# Reading a power law and an exponential on log–log axes

Take a determinant with $q$ spin-up and $q$ spin-down electrons, matched into pairs whose two orbitals all have the same overlap $\tau$. Its share of total spin 0 is an average over spin rotations by angle $\beta$, with $x=\sin^2(\beta/2)$:

$$w_0=\int_0^1[1-(1-\tau^2)x]^q\,dx$$

The solid curves show this average. The dashed ones show the integrand at its midpoint, $x=1/2$, which is also the chance that every pair is a singlet.

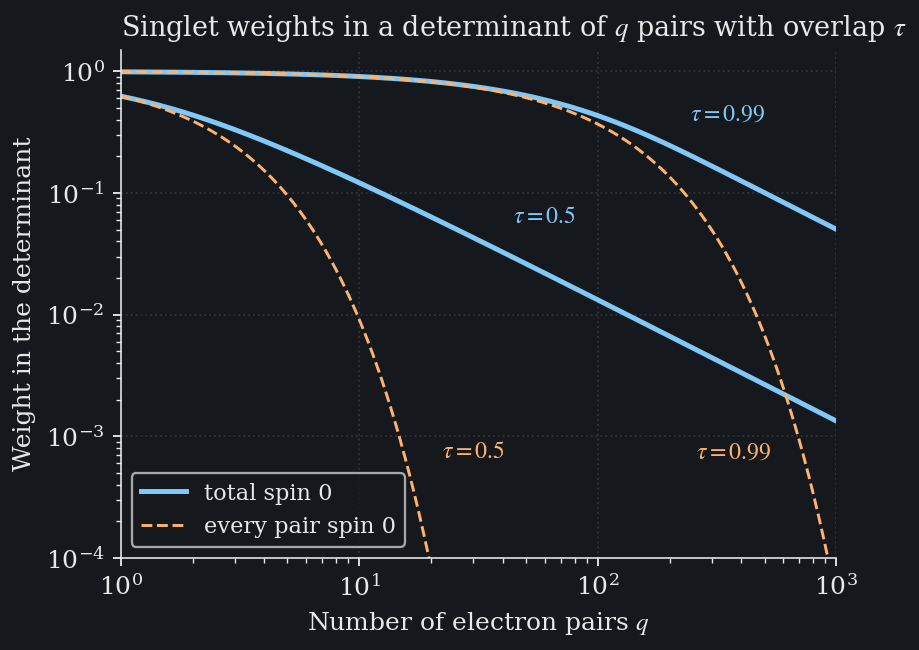

**Start at the left edge.** For one pair the integrand is a straight line in $x$, so average and midpoint agree: solid and dashed meet.

**Compare shapes.** Follow the lower solid curve from $q=10$ to $100$. It drops by about one decade per decade, so $w_0\propto 1/q$. Its dashed partner keeps steepening: a fixed factor per added pair is exponential decay.

**Use the tail.** At large $q$ only small rotations contribute, and $w_0\approx 1/[q(1-\tau^2)]$. Read the upper solid curve at the right edge and multiply by 1000. You should get about $1/(1-0.99^2)\approx 50$, roughly the number of pairs where that curve bends.

The gap between partners is physical: triplet pairs can couple to total spin 0.